\section*{The power-law core-hole propagator and the edge line shape}

\textbf{Student.} A core level has one energy. If I remove its electron suddenly, why should the spectrum be anything but a sharp line?

\textbf{Lecturer.} Because the conduction electrons are left in a state that is no eigenstate of their new Hamiltonian. We start from three premises. First, the conduction electrons do not interact with each other, the ions are fixed, and the initial state is thermal equilibrium at temperature $T$ under a Hamiltonian $H_0$. Second, the hole is an immobile, structureless source of a spherical, spin-independent potential $V$; for now it does not decay. Third, the removal is sudden: the conduction state is unchanged at $t=0$, the ejected electron takes no further part, and the amplitude for ejecting it does not depend on energy. The Hamiltonian jumps from $H_0$ to $H_1=H_0+E_c+V$, where the constant $E_c$ is the bare cost of the hole.

An eigenstate $|i\rangle$ of $H_0$, of thermal weight $P_i$, is then found in the eigenstate $|f\rangle$ of $H_1$ with probability $|\langle f|i\rangle|^2$. Define the propagator
\begin{equation}
G(t)=\langle e^{iH_0t/\hbar}e^{-iH_1t/\hbar}\rangle
=\sum_{i,f}P_i|\langle f|i\rangle|^2e^{-i(E_f-E_i)t/\hbar}.
\end{equation}
Write the energy transfer as $E_f-E_i=E_0+\hbar\omega$, where the threshold $E_0$ is the smallest transfer at $T=0$. Positive $\omega$ means higher binding energy. Since $G(-t)=G(t)^*$, the distribution of $\omega$ is
\begin{equation}\label{eq:A}
A(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty dt\,e^{i(\omega+E_0/\hbar)t}G(t),
\end{equation}
and $G(0)=1$ gives it unit area.

\textbf{Student.} That is a sum over all excited states of a Fermi sea. How can you hope to do it?

\textbf{Lecturer.} Spherical symmetry splits it into independent channels $j=(l,m,\sigma)$, labelled by angular momentum and spin. In each channel put the incoming radial wave on $x<0$ and the outgoing wave on $x>0$. The electron then moves in one direction along a line, which a distant reflecting wall closes into a ring of length $L$.

The fourth premise specifies the dynamics on this ring. The dispersion is linear, with Fermi velocity $v$, so the levels are $p\hbar\Delta$ with integer $p$ and $\Delta=2\pi v/L$. Each channel holds a fixed number of electrons, with all sufficiently deep levels filled and all sufficiently high ones empty. The hole acts through a potential $U_j(x)$ of range $a$, with Fourier transform $u_je^{-|q|a/2}$. This range defines the cutoff frequency $\xi_0=v/a$.

The one-electron equation $-i\hbar v\psi'+U_j\psi=E\psi$ has the solution
\begin{equation}
\psi(x)\propto\exp\left[\frac{iEx}{\hbar v}-\frac{i}{\hbar v}\int^xU_j(x')\,dx'\right].
\end{equation}
Crossing the potential multiplies the wave by $e^{-iu_j/\hbar v}$. By the convention for phase shifts this factor is $e^{2i\delta_j}$, so
\begin{equation}\label{eq:delta}
\delta_j=-\frac{u_j}{2\hbar v},
\end{equation}
on the branch that vanishes with the potential.

\textbf{Student.} A phase shift linear in the potential? You have slipped in the Born approximation.

\textbf{Lecturer.} I solved the equation without expanding in $U_j$. The linearity follows from the linear dispersion, and \eqref{eq:delta} holds at any strength within the model.

Now take one channel, drop its label, and let $c_p$ annihilate an electron in level $p$. The operator $\rho_n=\sum_pc^\dagger_{p+n}c_p$ moves an electron by $n$ levels. The fermion anticommutation rules give
\begin{equation}
[\rho_{-n},\rho_{n'}]=\sum_p\left(c^\dagger_{p+n'-n}c_p-c^\dagger_{p+n'}c_{p+n}\right).
\end{equation}

\textbf{Student.} Shift $p$ by $n$ in the second term and that is zero.

\textbf{Lecturer.} For $n=n'$ you would be subtracting two infinite electron numbers. Take $n>0$, sum over a finite window of $p$, and then widen the window. The sum telescopes to the occupations of $n$ levels at the bottom minus those of $n$ levels at the top, which is $n$. For $n\ne n'$ the leftover terms move electrons between filled levels or between empty ones, and vanish. Hence, for $n>0$, the operators $b_n^\dagger=\rho_n/\sqrt n$ and $b_n=\rho_{-n}/\sqrt n$ are bosonic:
\begin{equation}\label{eq:bos}
[b_n,b^\dagger_{n'}]=\delta_{nn'},\qquad
[H_0,b_n^\dagger]=\hbar\omega_nb_n^\dagger,\qquad \omega_n=n\Delta.
\end{equation}
The second relation holds because every term of $\rho_n$ raises the energy by $n\hbar\Delta$.

The potential of this channel is $(u/L)\sum_ne^{-|n|\Delta/2\xi_0}\rho_n$, summed over all integers. Its $n=0$ term is a constant at fixed electron number, and we absorb it into $E_c$. Restoring the channel label and using \eqref{eq:delta},
\begin{equation}\label{eq:V}
V=\sum_j\sum_{n>0}\hbar\omega_n\lambda_{jn}(b_{jn}+b^\dagger_{jn}),\qquad
\lambda_{jn}=-\frac{\delta_j}{\pi}\,\frac{e^{-\omega_n/2\xi_0}}{\sqrt n}.
\end{equation}
The hole suddenly applies a constant force to each of a set of oscillators. Summed over channels, the squared couplings are
\begin{equation}\label{eq:alpha}
\sum_j\lambda_{jn}^2=\frac{\alpha}{n}e^{-\omega_n/\xi_0},\qquad
\alpha=\sum_j\left(\frac{\delta_j}{\pi}\right)^2
=2\sum_l(2l+1)\left(\frac{\delta_l}{\pi}\right)^2,
\end{equation}
where the factor 2 counts spin.

\textbf{Student.} And now you expand to second order in $V$ and exponentiate on faith?

\textbf{Lecturer.} The series ends by itself. Apart from the phase $e^{-iE_ct/\hbar}$, the operator in $G$ is the interaction-picture evolution operator. By \eqref{eq:bos}, one oscillator contributes $V(t)=\hbar\omega\lambda(be^{-i\omega t}+b^\dagger e^{i\omega t})$, so
\begin{equation}
[V(t_1),V(t_2)]=-2i\hbar^2\omega^2\lambda^2\sin\omega(t_1-t_2).
\end{equation}
This is a number, so all higher nested commutators vanish and the Magnus expansion stops after two terms. The logarithm of the evolution operator is
\begin{equation}\label{eq:magnus}
\begin{aligned}
&-\frac i\hbar\int_0^tV(t_1)\,dt_1-\frac1{2\hbar^2}\int_0^tdt_1\int_0^{t_1}dt_2\,[V(t_1),V(t_2)]\\
&\qquad=zb^\dagger-z^*b+i\lambda^2(\omega t-\sin\omega t),
\end{aligned}
\end{equation}
with $z=\lambda(1-e^{i\omega t})$ and $|z|^2=2\lambda^2(1-\cos\omega t)$.

\textbf{Student.} You still have to average over fermions. Why should a Bose distribution apply?

\textbf{Lecturer.} It follows from \eqref{eq:bos} and the cyclic property of the trace. For any operator $X$ that conserves the electron numbers, these give $\langle b^\dagger X\rangle=e^{-\hbar\omega/k_BT}\langle Xb^\dagger\rangle$, or
\begin{equation}
\langle b^\dagger X\rangle=N(\omega)\langle[X,b^\dagger]\rangle,\qquad
N(\omega)=\frac1{e^{\hbar\omega/k_BT}-1}.
\end{equation}
Repeated use yields $\langle(b^\dagger)^rb^s\rangle=\delta_{rs}\,r!\,N^r$; the case $r<s$ follows by complex conjugation. Operators of other oscillators commute with $b^\dagger$ and pass through the recursion unchanged, so the average factorizes. Normal ordering and summing the exponential series then give
\begin{equation}
\langle e^{zb^\dagger-z^*b}\rangle=e^{-|z|^2/2}\langle e^{zb^\dagger}e^{-z^*b}\rangle=e^{-|z|^2(N+1/2)}.
\end{equation}
Combine this with the phase in \eqref{eq:magnus}, multiply over all oscillators, and use \eqref{eq:alpha}. The result is $G(t)=e^{-iE_0t/\hbar}e^{-\Phi(t)}$, with
\begin{equation}\label{eq:Phi}
\Phi(t)=\alpha\sum_{n>0}\frac{e^{-\omega_n/\xi_0}}{n}
\left[1-e^{-i\omega_nt}+2N(\omega_n)(1-\cos\omega_nt)\right].
\end{equation}
The phases linear in $t$ have been collected into $E_0=E_c-\sum_{j,n}\hbar\omega_n\lambda_{jn}^2$, which tends to $E_c-\alpha\hbar\xi_0$ as $L\to\infty$.

\textbf{Student.} Then my sharp line is still there. At $T=0$, expand $e^{-\Phi}$ in powers of $e^{-i\omega_nt}$. Every term adds a positive energy to $E_0$ except the first, and that one is a delta function at threshold.

\textbf{Lecturer.} That confirms that $E_0$ is the threshold. But compute the weight of your line, which is the squared overlap of the old and new ground states. The logarithmic series gives
\begin{equation}
\exp\left[-\alpha\sum_{n>0}\frac{e^{-n\Delta/\xi_0}}{n}\right]
=\left(1-e^{-\Delta/\xi_0}\right)^\alpha\simeq\left(\frac{2\pi a}{L}\right)^\alpha
\end{equation}
for $L\gg a$. For any $\alpha>0$ it vanishes as $L\to\infty$. This is the orthogonality catastrophe: the squared couplings fall as $1/n$, so the mean number of excited quanta grows as $\alpha\ln(L/a)$.

\textbf{Student.} The area is fixed. Where does the weight go?

\textbf{Lecturer.} Take $L\to\infty$ at fixed $t$, so that $\sum_n1/n$ becomes $\int d\omega/\omega$. We need one integral, for $\tau>0$:
\begin{equation}\label{eq:J}
\int_0^\infty\frac{d\omega}{\omega}e^{-\omega\tau}(1-e^{-i\omega t})=\ln\left(1+\frac{it}{\tau}\right).
\end{equation}
Both sides vanish at $t=0$ and both have the time derivative $i/(\tau+it)$, which proves it. At $T=0$ we have $N=0$, and $\tau=1/\xi_0$ gives
\begin{equation}\label{eq:G0}
G(t)=e^{-iE_0t/\hbar}(1+i\xi_0t)^{-\alpha}
\simeq e^{-iE_0t/\hbar}(i\xi_0t)^{-\alpha},
\end{equation}
the last form for $\xi_0t\gg1$. Powers are on the principal branch, so $i^{-\alpha}=e^{-i\pi\alpha/2}$. The spectrum vanishes for $\omega<0$, and for $\omega>0$ it is
\begin{equation}\label{eq:A0}
A(\omega)=\frac{\omega^{\alpha-1}e^{-\omega/\xi_0}}{\Gamma(\alpha)\,\xi_0^\alpha}.
\end{equation}
To verify it, transform back: Euler's integral for the gamma function gives $\int_0^\infty A(\omega)e^{-i\omega t}d\omega=(1+i\xi_0t)^{-\alpha}$.

For $\omega\ll\xi_0$ this is the power law $\omega^{\alpha-1}/[\Gamma(\alpha)\,\xi_0^\alpha]$. If $0<\alpha<1$, which we assume from here on, it diverges at threshold but is integrable. Its mean frequency is $\alpha\xi_0$, so the mean energy transfer is $E_0+\alpha\hbar\xi_0=E_c$. The threshold has moved down, and the tail keeps the centre of gravity at the bare energy.

\textbf{Student.} A power law has no time scale, but temperature supplies one. Does anything survive?

\textbf{Lecturer.} Insert $N(\omega)=\sum_{r\ge1}e^{-r\hbar\omega/k_BT}$ into \eqref{eq:Phi}. All terms of the thermal part are nonnegative, so we may integrate them one by one. Each is twice the real part of \eqref{eq:J}, with $\tau=1/\xi_0+r\hbar/k_BT$. Define
\begin{equation}
\kappa=\frac{\pi k_BT}{\hbar},\qquad y=\frac{\kappa t}{\pi},\qquad \epsilon=\frac{k_BT}{\hbar\xi_0}.
\end{equation}
Then $t/\tau=y/(r+\epsilon)$, and the thermal part of $\Phi$ is
\begin{equation}\label{eq:prod}
\alpha\sum_{r\ge1}\ln\left[1+\frac{y^2}{(r+\epsilon)^2}\right]
=2\alpha\ln\frac{\Gamma(1+\epsilon)}{|\Gamma(1+\epsilon+iy)|},
\end{equation}
by the Weierstrass product for the gamma function. The propagator of the model at any temperature is therefore
\begin{equation}\label{eq:full}
G(t)=e^{-iE_0t/\hbar}(1+i\xi_0t)^{-\alpha}
\left|\frac{\Gamma(1+\epsilon+iy)}{\Gamma(1+\epsilon)}\right|^{2\alpha}.
\end{equation}
Now let $\epsilon\to0$ at fixed $y$ and use $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$. For $k_BT\ll\hbar\xi_0$ and $\xi_0t\gg1$,
\begin{equation}\label{eq:GT}
G(t)\simeq e^{-iE_0t/\hbar}\left[i\xi_0\,\frac{\sinh\kappa t}{\kappa}\right]^{-\alpha}.
\end{equation}
Temperature replaces $t$ in the power law by $\sinh(\kappa t)/\kappa$. For $\kappa t\ll1$ we recover \eqref{eq:G0}. For $\kappa t\gg1$ the modulus is $(2\kappa/\xi_0)^\alpha e^{-\alpha\kappa t}$, which decays at the rate
\begin{equation}\label{eq:rate}
\alpha\kappa=\frac{\pi\alpha k_BT}{\hbar}.
\end{equation}

\textbf{Student.} You dropped $\epsilon$ at fixed $y$ and then made $y$ large. The rate could depend on that order of limits.

\textbf{Lecturer.} Then keep $\epsilon$. Stirling's formula gives $|\Gamma(1+\epsilon+iy)|^2\simeq2\pi y^{1+2\epsilon}e^{-\pi y}$ for large $y$. The cutoff changes the power of $t$ in front, while the exponential in \eqref{eq:full} remains $e^{-\alpha\pi y}=e^{-\alpha\kappa t}$.

\textbf{Student.} Your hole still lives forever. What does its decay do to the divergence?

\textbf{Lecturer.} That needs a fifth premise: the hole decays at a constant rate $2\gamma$, independently of the conduction electrons, so that $G$ acquires the factor $e^{-\gamma|t|}$. The spectrum is convolved with a Lorentzian of half-width $\gamma$.

Take $|\omega|$, $\gamma$ and $\kappa$ all small compared with $\xi_0$. We may then use \eqref{eq:GT} down to $t=0$ in \eqref{eq:A}. Indeed, \eqref{eq:prod} is nonnegative, so $\xi_0^\alpha$ times the modulus of the full integrand is bounded by $t^{-\alpha}e^{-\gamma t}$. This bound is integrable for $\alpha<1$, and dominated convergence lets us take $\xi_0\to\infty$ under the integral:
\begin{equation}\label{eq:int}
A(\omega)=\frac{1}{\pi\xi_0^\alpha}\,\mathrm{Re}\left[e^{-i\pi\alpha/2}\int_0^\infty dt\,
e^{-(\gamma-i\omega)t}\left(\frac{\kappa}{\sinh\kappa t}\right)^\alpha\right].
\end{equation}
At $T=0$ the last factor is $t^{-\alpha}$, and the integral is $\Gamma(1-\alpha)(\gamma-i\omega)^{\alpha-1}$. Write $\gamma-i\omega=(\omega^2+\gamma^2)^{1/2}e^{-i\theta}$ with $\theta=\arctan(\omega/\gamma)$. We obtain the Doniach--\v{S}unji\'c line shape,
\begin{equation}\label{eq:DS}
A(\omega)=\frac{\Gamma(1-\alpha)}{\pi\xi_0^\alpha}\,
\frac{\cos[(1-\alpha)\theta-\pi\alpha/2]}{(\omega^2+\gamma^2)^{(1-\alpha)/2}}.
\end{equation}

\textbf{Student.} I do not trust the sign inside that cosine. Which side has the tail?

\textbf{Lecturer.} Let $\gamma\to0$. For $\omega<0$ the angle $\theta$ tends to $-\pi/2$ and the cosine vanishes. For $\omega>0$ the cosine tends to $\sin\pi\alpha$, and the reflection formula $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$ returns the power law of \eqref{eq:A0}. The tail lies at higher binding energy. For $\alpha\to0$ at fixed $\gamma$ you get the normalized Lorentzian instead.

The maximum is displaced to the same side. Differentiating $(\gamma-i\omega)^{\alpha-1}$ shows that $dA/d\omega$ is a positive factor times $-\sin[(2-\alpha)\theta-\pi\alpha/2]$. The argument of the sine lies between $-\pi$ and $\pi-\pi\alpha$, so there is a single maximum, at
\begin{equation}\label{eq:peak}
\omega_{\max}=\gamma\tan\frac{\pi\alpha}{2(2-\alpha)}.
\end{equation}

\textbf{Student.} At finite temperature I would simply replace $\gamma$ by $\gamma+\alpha\kappa$ in that line shape.

\textbf{Lecturer.} That would apply the long-time rate at all times and also keep the power law beyond $t\sim1/\kappa$. Do the integral instead. In \eqref{eq:int} substitute $s=e^{-2\kappa t}$ and set $w=(\gamma-i\omega)/2\kappa$. The integral becomes $(2\kappa)^{\alpha-1}\int_0^1s^{w+\alpha/2-1}(1-s)^{-\alpha}ds$, which is Euler's beta integral, so
\begin{equation}\label{eq:AT}
A(\omega)=\frac{\Gamma(1-\alpha)(2\kappa)^{\alpha-1}}{\pi\xi_0^\alpha}\,
\mathrm{Re}\left[e^{-i\pi\alpha/2}\frac{\Gamma(w+\alpha/2)}{\Gamma(w+1-\alpha/2)}\right].
\end{equation}
To see the difference, let $\gamma\to0$ and put $\nu=\omega/2\kappa$. The reflection formula turns the ratio of gamma functions into $|\Gamma(\alpha/2+i\nu)|^2\sin(\pi\alpha/2+i\pi\nu)/\pi$. The real part of $e^{-i\pi\alpha/2}\sin(\pi\alpha/2+i\pi\nu)$ is $\frac12e^{\pi\nu}\sin\pi\alpha$, and $\pi\nu=\hbar\omega/2k_BT$. Hence
\begin{equation}
A(\omega)=\frac{(2\kappa)^{\alpha-1}}{2\pi\Gamma(\alpha)\xi_0^\alpha}\,
e^{\hbar\omega/2k_BT}\left|\Gamma\left(\frac\alpha2+\frac{i\omega}{2\kappa}\right)\right|^2.
\end{equation}
The squared modulus is even in $\omega$, so $A(-\omega)=e^{-\hbar\omega/k_BT}A(\omega)$. Below threshold the sea has to supply energy, and the spectrum falls with a Boltzmann factor. Your replacement would give a power-law tail there.

\textbf{Student.} Show me that the difference matters for an actual line width.

\textbf{Lecturer.} Model one component of the Al 2p line with an assumed exponent $\alpha$ of 0.12, an assumed lifetime half-width $\hbar\gamma$ of 20 meV and an assumed cutoff $\hbar\xi_0$ of 5 eV. The results belong to this model, under our five premises. At 300 K the cutoff is 193 times $k_BT$ and 250 times $\hbar\gamma$.

The power law crosses over to exponential decay around $1/\kappa$, which is 8.10 fs. By \eqref{eq:rate} the thermal decay energy $\pi\alpha k_BT$ is 9.75 meV. Its decay time is 67.5 fs, against 32.9 fs for $1/\gamma$. Locating the maximum and the two half-maximum points of \eqref{eq:DS} and \eqref{eq:AT} gives the following values, with the zero-temperature peak taken from \eqref{eq:peak}.

\begin{center}
\begin{tabular}{lcc}
 & $T=0$ & 300 K\\
\hline
Peak above threshold (meV) & 2.01 & 2.82\\
Half-width, low binding energy (meV) & 20.9 & 28.0\\
Half-width, high binding energy (meV) & 25.9 & 34.1\\
Full width at half maximum (meV) & 46.9 & 62.1
\end{tabular}
\end{center}

The cutoff drops out of these entries, since it enters both line shapes as an overall factor. Integrating the full propagator \eqref{eq:full} with the lifetime factor, at the tabulated peak position for 300 K, gives 0.9996 times the height from \eqref{eq:AT}, a change of less than one per cent.

Warming lowers and broadens the line but leaves its tail toward higher binding energy, and your replacement $\gamma\to\gamma+\alpha\kappa$ flattens the peak too much. The curves are \eqref{eq:DS} at $T=0$, \eqref{eq:AT} at 300 K, and \eqref{eq:DS} with your replacement at that same temperature. All three have $\alpha$ equal to 0.12, $\hbar\gamma$ equal to 20 meV and $\hbar\xi_0$ equal to 5 eV.

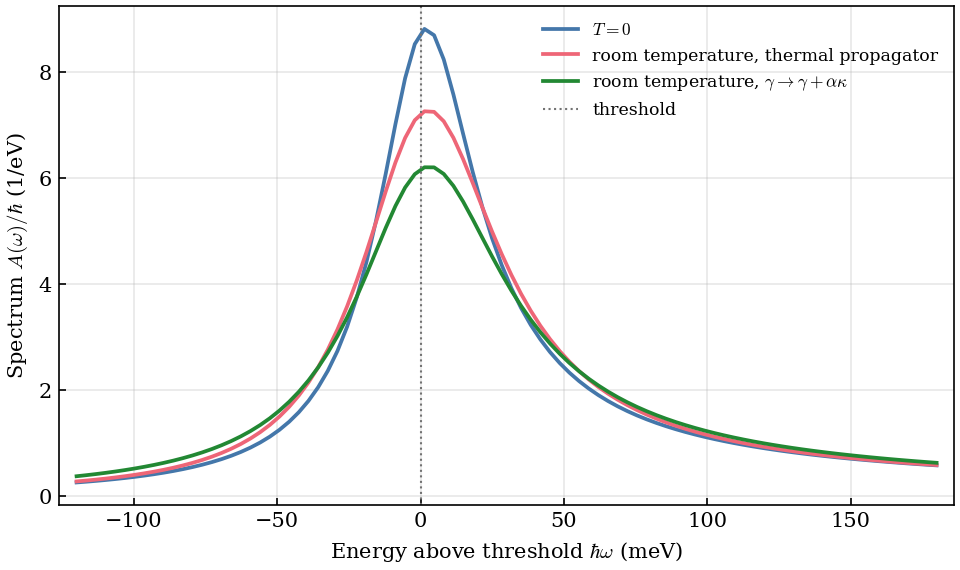

At both temperatures the line is wider on the side of higher binding energy. At $T=0$ the Fermi sea already increases the full width from the Lorentzian 40 meV to 46.9 meV. The width of \eqref{eq:DS} is proportional to $\gamma$, so your replacement would predict 69.7 meV at 300 K. The thermal propagator gives the smaller value, 62.1 meV.